\section*{Oxide field at a rounded trench-gate corner}

\subsection*{Geometry, premises and sign conventions}

A trench gate in silicon carbide is a conductor surrounded by an oxide, with the semiconductor outside the oxide. At a bottom corner the gate surface is convex. Its cross-section there is an arc of radius $r$ about a centre $O$. The oxide has uniform thickness $t$, measured along the normal to the gate surface, so the interface between oxide and semiconductor is an arc of radius $r+t$ about the same centre. The radius $r$ thus belongs to the gate, and the etched semiconductor has the larger radius
\begin{equation}
R=r+t .
\label{eq:R}
\end{equation}

The derivation uses the following premises.
\begin{enumerate}
\item The trench is uniform along its length, so the potential depends on the two coordinates of the cross-section.
\item The oxide is linear, isotropic and homogeneous, with permittivity $\varepsilon$, and contains no charge.
\item The bias is static. The gate surface is an equipotential, and so is the oxide side of the semiconductor interface.
\item In the cylindrical corner, the two radial planes that bound the sector carry no normal component of the field.
\end{enumerate}

The potential $u$ in the oxide is measured from its value at the semiconductor interface. The gate surface then has $u=V$, where $V>0$ is the voltage across the oxide. The field is $\mathbf E=-\nabla u$, and a radial component is positive when it points from the gate to the semiconductor.

The voltage $V$ differs from the terminal voltage. With source, body and drain grounded, the gate-to-source voltage $V_{\mathrm{GS}}$ is the sum of the voltage across the oxide and an offset $V_{\mathrm{off}}$. The offset contains the work-function difference and the band bending in the semiconductor:
\begin{equation}
V=V_{\mathrm{GS}}-V_{\mathrm{off}} .
\label{eq:Vox}
\end{equation}
By premise 3, $V_{\mathrm{off}}$ has the same value all along the interface.

\subsection*{The field in the cylindrical corner}

Let $\rho$ be the distance from $O$ and let the sector have opening angle $\alpha$. The boundary values do not depend on the polar angle, so a radial field $E(\rho)$ is tried first; its uniqueness is shown below. Gauss's law is applied to the part of the oxide between radii $r$ and $\rho$, over a length $\ell$ of trench. No flux crosses the radial planes, by premise 4, and none crosses the end faces, by premise 1. Since the oxide holds no charge, the flux of $\varepsilon\mathbf E$ through the two arcs is equal:
\begin{equation}
\varepsilon E(\rho)\,\alpha\rho\,\ell=\varepsilon E(r)\,\alpha r\,\ell .
\end{equation}
Division by $\varepsilon\alpha\ell$ gives
\begin{equation}
E(\rho)=\frac{rE(r)}{\rho} .
\label{eq:gauss}
\end{equation}
The permittivity has cancelled. The remaining constant follows from the voltage across the oxide:
\begin{equation}
V=\int_r^{r+t}E(\rho)\,d\rho
 =rE(r)\int_r^{r+t}\frac{d\rho}{\rho}
 =rE(r)\ln\!\left(1+\frac tr\right).
\label{eq:drop}
\end{equation}
Solving \eqref{eq:drop} for $rE(r)$ and inserting it in \eqref{eq:gauss} yields
\begin{equation}
E(\rho)=\frac{V}{\rho\,\ln(1+t/r)},\qquad r\le\rho\le r+t .
\label{eq:E}
\end{equation}
Integration from $\rho$ to the interface, where $u=0$, gives the potential
\begin{equation}
w(\rho)=V\,\frac{\ln[(r+t)/\rho]}{\ln(1+t/r)} .
\label{eq:w}
\end{equation}

This potential satisfies Laplace's equation, because $\rho\,dw/d\rho$ is constant. It equals $V$ at $\rho=r$ and zero at $\rho=r+t$, and its gradient has no component normal to the radial planes. To see that no other potential meets these conditions, let $d$ be the difference of two solutions. Then $\nabla^2d=0$ in the sector $S$, $d=0$ on both arcs, and $\partial d/\partial n=0$ on both radial planes. Green's identity gives
\begin{equation}
\int_S|\nabla d|^2\,dA=\oint_{\partial S}d\,\frac{\partial d}{\partial n}\,dl=0 .
\end{equation}
Hence $d$ is constant, and since it vanishes on the arcs it is zero. The radial trial is therefore the solution.

The factor $1/\rho$ in \eqref{eq:E} decreases with $\rho$, so the largest field lies at the gate surface:
\begin{equation}
E_{\max}=E(r)=\frac{V}{r\ln(1+t/r)} .
\label{eq:Emax}
\end{equation}
The smallest field in the sector lies at the semiconductor interface:
\begin{equation}
E(r+t)=\frac{V}{(r+t)\ln(1+t/r)} .
\label{eq:Eout}
\end{equation}

\subsection*{The enhancement factor}

Between parallel planes at distance $t$ and with the same voltage $V$, Laplace's equation gives a linear potential and the field $E_{\mathrm{pl}}=V/t$. With the ratio $x=t/r$, division of \eqref{eq:Emax} by this field gives
\begin{equation}
F(x)=\frac{E_{\max}}{E_{\mathrm{pl}}}=\frac{x}{\ln(1+x)},\qquad x=\frac tr .
\label{eq:F}
\end{equation}
The factor depends on geometry through the single ratio $t/r$ and does not depend on the voltage.

\paragraph{Monotonic growth.} The derivative is
\begin{equation}
F'(x)=\frac{N(x)}{[\ln(1+x)]^2},\qquad
N(x)=\ln(1+x)-\frac{x}{1+x} .
\label{eq:dF}
\end{equation}
Here $N(0)=0$ and
\begin{equation}
N'(x)=\frac1{1+x}-\frac1{(1+x)^2}=\frac{x}{(1+x)^2}>0
\qquad (x>0).
\end{equation}
Thus $N>0$ and $F$ increases with $x$. At fixed $V$ and $t$, a smaller gate radius gives a larger corner field.

\paragraph{Large and small radius.} The expansion $\ln(1+x)=x-x^2/2+x^3/3-\dots$ gives
\begin{equation}
F(x)=\frac{1}{1-x/2+x^2/3-\dots}
=1+\frac x2-\frac{x^2}{12}+O(x^3).
\label{eq:series}
\end{equation}
The planar field is recovered as $r\to\infty$ at fixed $t$. In the opposite limit, $r\to0$ at fixed $V$ and $t$, the product $r\ln(1+t/r)$ tends to zero, and $E_{\max}$ grows without bound.

\paragraph{A bound for design.} The reciprocal of the factor is an average,
\begin{equation}
\frac1{F(x)}=\int_0^1\frac{dq}{1+xq} .
\end{equation}
The integrand is convex in $q$, and the mean of $q$ on the interval is $1/2$. Jensen's inequality gives $1/F\ge1/(1+x/2)$. Together with the monotonic growth from $F(0)=1$ this means
\begin{equation}
1<F\!\left(\frac tr\right)\le1+\frac{t}{2r} .
\label{eq:bound}
\end{equation}
A gate radius $r\ge t/(2\delta)$ therefore suffices to keep the enhancement at or below $1+\delta$, for any $\delta>0$.

\subsection*{A corner joined to flat walls}

The radial planes of the sector are an idealisation when the arc continues into a flat bottom and a flat sidewall. At mid-thickness the planar potential is $V/2$, whereas \eqref{eq:w} gives
\begin{equation}
w\!\left(r+\frac t2\right)=V\,
\frac{\ln(1+x)-\ln(1+x/2)}{\ln(1+x)}<\frac V2 ,
\end{equation}
because $(1+x/2)^2>1+x$. The two profiles cannot be joined continuously, so the field near the joint is not purely radial. Formula \eqref{eq:Emax} nevertheless bounds the field of the joined geometry from above, as follows.

\paragraph{Model cross-section.} Let $Q$ be a closed rectangle. The gate $K$ consists of all points at distance at most $r$ from $Q$. This is a larger rectangle whose corners are arcs of radius $r$. Gate and oxide together form the set $K_t$ of all points at distance at most $r+t$ from $Q$. The oxide then has thickness $t$ everywhere. The top of the gate is closed by the same construction, which is a premise of the bound. In the oxide $u$ is harmonic, with $u=V$ on the gate surface and $u=0$ on the outer surface. The maximum principle gives $0\le u\le V$.

Take any point $p$ on the gate surface. Let $c$ be the point of $Q$ nearest to it and $\mathbf n$ the unit vector from $c$ to $p$. Then $p=c+r\mathbf n$, and $q=c+(r+t)\mathbf n$ is the point of the outer surface opposite $p$. Every point of the outer surface is reached in this way.

\paragraph{Comparison from below.} Let $\rho$ now be the distance from $c$, and consider the part $D$ of the oxide with $\rho<r+t$. The disc of radius $r$ about $c$ lies in the gate, and the disc of radius $r+t$ lies in $K_t$. The function $w$ of \eqref{eq:w} is harmonic in $D$. On the part of the boundary of $D$ that belongs to the gate, $\rho\ge r$, hence $w\le V=u$. On the remaining part $\rho=r+t$, hence $w=0\le u$. The maximum principle applied to $w-u$ gives
\begin{equation}
w\le u\quad\text{in }D .
\label{eq:below}
\end{equation}

\paragraph{Comparison from above.} Because $Q$ is convex and $c$ is its nearest point to $p$, all of $Q$ satisfies $\mathbf n\cdot(\mathbf x-c)\le0$. It follows that $\mathbf n\cdot(\mathbf x-c)\le r$ on the gate and $\mathbf n\cdot(\mathbf x-c)\le r+t$ on the outer surface. The linear function
\begin{equation}
L(\mathbf x)=\frac Vt\left[r+t-\mathbf n\cdot(\mathbf x-c)\right]
\end{equation}
is harmonic, is at least $V$ on the gate surface and is at least zero on the outer surface. The maximum principle applied to $u-L$ gives
\begin{equation}
u\le L\quad\text{in the oxide}.
\label{eq:above}
\end{equation}

\paragraph{Fields at the two surfaces.} At $p$ the three functions agree: $w=u=L=V$. At a distance $s$ from $p$ along $\mathbf n$, with $0<s<t$, \eqref{eq:below} and \eqref{eq:above} imply
\begin{equation}
\frac{V-L}{s}\le\frac{V-u}{s}\le\frac{V-w}{s} .
\end{equation}
The field on an equipotential is normal to it. The limit $s\to0$ therefore gives
\begin{equation}
\frac Vt\le|\mathbf E(p)|\le\frac{V}{r\ln(1+t/r)} .
\label{eq:gatebound}
\end{equation}
At $q$ the functions agree again: $w=u=L=0$. The same argument, taken inward from $q$, gives
\begin{equation}
\frac{V}{(r+t)\ln(1+t/r)}\le|\mathbf E(q)|\le\frac Vt .
\label{eq:outerbound}
\end{equation}

\paragraph{Field inside the oxide.} For a harmonic function in the plane, differentiation of $|\nabla u|^2$ and use of $\nabla^2u=0$ leave
\begin{equation}
\nabla^2|\nabla u|^2=2\left(u_{xx}^2+2u_{xy}^2+u_{yy}^2\right)\ge0 ,
\label{eq:sub}
\end{equation}
where subscripts denote partial derivatives in Cartesian coordinates. The squared field is thus subharmonic. Both surfaces have a continuous tangent and bounded curvature, and $u$ is constant on each, so $\nabla u$ is continuous up to the boundary. The largest field therefore occurs on a surface. By \eqref{eq:gatebound} and \eqref{eq:outerbound} it satisfies
\begin{equation}
\frac Vt\le\max|\mathbf E|\le\frac{V}{r\ln(1+t/r)} .
\label{eq:theorem}
\end{equation}
When $Q$ shrinks to a point, the gate becomes a full cylinder and the upper bound is attained. For a rounded rectangle, the enhancement lies between 1 and $F(t/r)$.

\subsection*{Effect of oxide thickness}

Two different questions arise when the oxide thickness changes, because either the gate radius or the etched radius can be held fixed.

\paragraph{Fixed gate radius.} The logarithmic derivative of \eqref{eq:Emax} at fixed $V$ and $r$ is
\begin{equation}
\frac{t}{E_{\max}}\frac{\partial E_{\max}}{\partial t}
=-\frac{x}{(1+x)\ln(1+x)} .
\label{eq:elastic}
\end{equation}
The inequality $N(x)>0$ shows that the magnitude of the right-hand side is below 1. A thicker oxide lowers the corner field, but by a smaller relative amount than it lowers the planar field, whose logarithmic derivative is $-1$.

\paragraph{Fixed etched radius.} Suppose that the oxide is deposited inward from an etched corner of fixed radius $R$, with $0<t<R$. By \eqref{eq:R} the gate radius is $r=R-t$, and
\begin{equation}
E_{\max}=\frac{V}{g(r)},\qquad g(r)=r\ln\frac Rr .
\label{eq:fixedR}
\end{equation}
The derivative $g'(r)=\ln(R/r)-1$ is positive for $r<R/e$ and negative for $r>R/e$, where $e$ is the base of natural logarithms. Hence $g$ has its maximum, and $E_{\max}$ its minimum, at $r=R/e$. The corresponding thickness and field are
\begin{equation}
t_*=R\left(1-\frac1e\right),\qquad
E_*=\frac{eV}{R} .
\label{eq:opt}
\end{equation}
For $t<t_*$ additional oxide lowers the cylindrical corner field. For $t>t_*$ the loss of gate radius outweighs the added thickness, and the field rises.

\subsection*{Numerical illustration: a SiC trench gate at positive gate stress}

A model SiC trench gate is held at $V_{\mathrm{GS}}=+$20 V with source, body and drain grounded. The offset in \eqref{eq:Vox} is assumed to be 0.5 V. The model has an oxide thickness $t=$ 50 nm and a gate-corner radius $r=$ 40 nm. The etched radius is then $R=$ 90 nm, and the voltage across the oxide is $V=$ 19.5 V.

The planar field is
\begin{equation}
E_{\mathrm{pl}}=\frac Vt=0.390\ \mathrm{V/nm} ,
\end{equation}
where 1 V/nm equals 10 MV/cm. The ratio $t/r$ is 1.25, and \eqref{eq:F} gives the enhancement
\begin{equation}
F=\frac{t/r}{\ln(1+t/r)}=1.54 .
\end{equation}
The maximum field of the cylindrical corner, at the gate surface, is
\begin{equation}
E_{\max}=\frac{V}{r\ln(1+t/r)}=0.601\ \mathrm{V/nm} .
\end{equation}
At the semiconductor interface of the same corner, \eqref{eq:Eout} gives 0.267 V/nm, which is below the planar field. The bound \eqref{eq:bound} allows an enhancement of at most 1.62, and the computed factor respects it.

For the etched radius of this model, \eqref{eq:opt} places the lowest corner field at a thickness of 56.9 nm, with the value 0.589 V/nm. The chosen oxide is thinner than this, so depositing more oxide up to that thickness lowers the cylindrical corner field. If the corner joins flat walls as in the rounded-rectangle model, \eqref{eq:theorem} places the largest oxide field between 0.390 and 0.601 V/nm.

The cylindrical corner field falls to a minimum at $t_*$ and rises again as the oxide thickens, while the planar field keeps falling. The curves show $E_{\max}$ from \eqref{eq:fixedR} and $V/t$ against the oxide thickness $t$, with the etched radius held at $R=$ 90 nm and the oxide voltage at $V=$ 19.5 V.

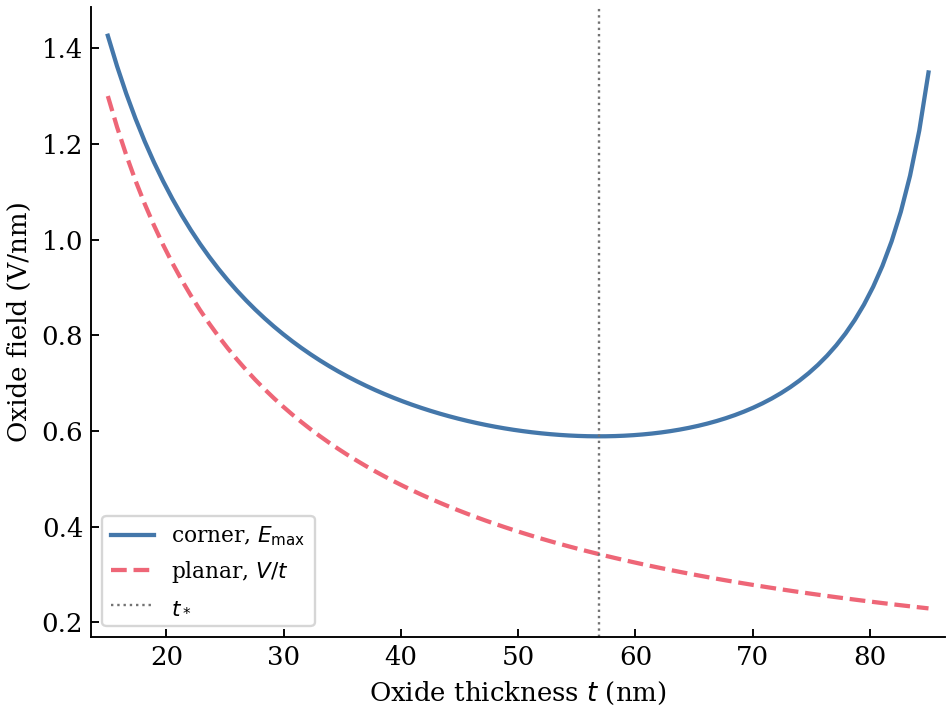

